**Lecturer:** In a model tungsten contact, K-shell decay feeds the L subshells. A K–L₂ or K–L₃ photon tags a primary L₂ or L₃ vacancy, and a K–L₁M Auger electron tags one in L₁. The table gives $y_{ij}$, the photons that fill an L$_j$ hole from outside the L shell, per tagged L$_i$ vacancy. All data are made for this exercise and rounded.

| Tag | $j=1$ | $j=2$ | $j=3$ |
|---|---|---|---|
| L₁ | 0.150 | 0.048 | 0.092 |
| L₂ | 0 | 0.280 | 0.034 |
| L₃ | 0 | 0 | 0.260 |

Each nonzero entry has an independent relative standard uncertainty $r=$ 0.03, rounding included. Per K hole, the K step makes $N_1=$ 0.04, $N_2=$ 0.29 and $N_3=$ 0.49 primary vacancies, taken as exact. Find the branching probabilities.

**Student:** Which probabilities? Other holes could change them.

**Lecturer:** We assume they don't. An L$_i$ hole emits a photon ($\omega_i$), decays by Auger emission to holes outside L ($a_i$), or moves to L$_j$ by a Coster–Kronig step ($f_{ij}$), which leaves a spectator vacancy outside L. Radiative transfer within L is set to zero, so
$$\omega_i+a_i+\sum_{j>i}f_{ij}=1.$$

**Student:** Then $f_{13}=y_{13}/y_{33}$.

**Lecturer:** That ratio also counts the route through L₂. One L₁ vacancy produces $f_{12}$ L₂ holes and $f_{13}+f_{12}f_{23}$ L₃ holes on average. Hence
$$y_{ii}=\omega_i,\quad y_{12}=f_{12}\omega_2,\quad y_{23}=f_{23}\omega_3,$$
$$y_{13}=(f_{13}+f_{12}f_{23})\,\omega_3.$$
With $g=y_{13}/y_{33}$ and $h=f_{12}f_{23}$, inversion gives
$$f_{12}=\frac{y_{12}}{y_{22}},\quad f_{23}=\frac{y_{23}}{y_{33}},\quad f_{13}=g-h.$$

How far does your ratio $y_{13}/y_{33}$ overstate $f_{13}$? The plot shows both against $y_{23}$, with the other entries of the table held fixed: they agree at $y_{23}=0$, and the gap $h$ grows in proportion to $y_{23}$ as more L₃ holes arrive through L₂. At the table's $y_{23}=$ 0.034, the ratio is 0.354 and $f_{13}$ is 0.331.

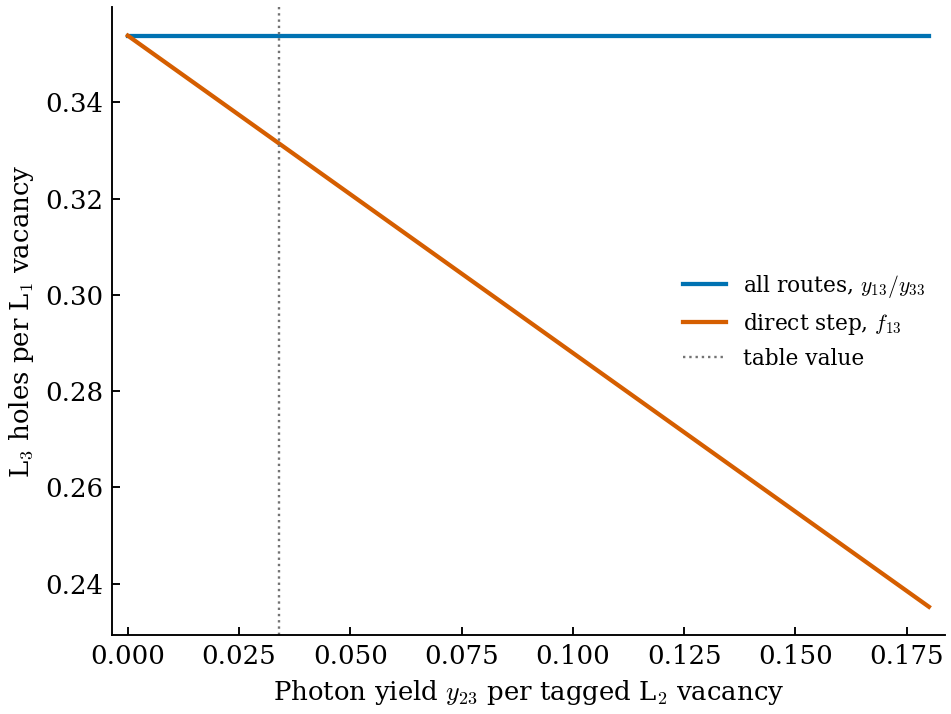

**Student:** So I add the errors of $g$ and $h$ in quadrature.

**Lecturer:** No, they share $y_{33}$. Write $\delta_{ij}=dy_{ij}/y_{ij}$. To first order,
$$df_{13}=g\,\delta_{13}-h(\delta_{12}+\delta_{23}-\delta_{22})-f_{13}\,\delta_{33}.$$
The $\delta_{ij}$ are independent, so their coefficients add in quadrature. The same step, applied to each $a_i=1-\omega_i-\sum_j f_{ij}$, completes the table.

| Parameter | Value | Standard error $s$ | $s^2/r^2$ |
|---|---|---|---|
| $\omega_1$ | 0.150 | 0.004 | $\omega_1^2$ |
| $\omega_2$ | 0.280 | 0.008 | $\omega_2^2$ |
| $\omega_3$ | 0.260 | 0.008 | $\omega_3^2$ |
| $f_{12}$ | 0.171 | 0.007 | $2f_{12}^2$ |
| $f_{23}$ | 0.131 | 0.006 | $2f_{23}^2$ |
| $f_{13}$ | 0.331 | 0.015 | $g^2+3h^2+f_{13}^2$ |
| $a_1$ | 0.347 | 0.016 | $\omega_1^2+2(f_{12}-h)^2+g^2+h^2+f_{13}^2$ |
| $a_2$ | 0.589 | 0.010 | $\omega_2^2+2f_{23}^2$ |
| $a_3$ | 0.740 | 0.008 | $\omega_3^2$ |

**Student:** And the effective subshell yields? Must I carry all those correlated errors?

**Lecturer:** Go back to the data. The yields are row sums:
$$\nu_1=\omega_1+f_{12}\omega_2+(f_{13}+f_{12}f_{23})\omega_3,$$
$$\nu_2=\omega_2+f_{23}\omega_3,\qquad \nu_3=\omega_3.$$
So $s(\nu_i)=r\sqrt{\sum_j y_{ij}^2}$, which gives $\nu_1=$ 0.290 ± 0.005, $\nu_2=$ 0.314 ± 0.008 and $\nu_3=$ 0.260 ± 0.008.

**Student:** Surely the share of L₃ holes born with a Coster–Kronig spectator needs $f_{13}$ itself.

**Lecturer:** It needs the sum $f_{13}+f_{12}f_{23}=g$. With $V_3=N_3+N_1g+N_2f_{23}$ L₃ holes per K hole,
$$p=\frac{N_1(f_{13}+f_{12}f_{23})+N_2f_{23}}{V_3}=\frac{A}{A+N_3y_{33}},$$
where $A=N_1y_{13}+N_2y_{23}$. Spectators left by the K step itself are not counted. Differentiation gives $dp=p(1-p)(dA/A-\delta_{33})$, hence
$$s(p)=r\,p(1-p)\sqrt{1+\frac{N_1^2y_{13}^2+N_2^2y_{23}^2}{A^2}}.$$
The model's share is $p=$ 0.096 ± 0.003.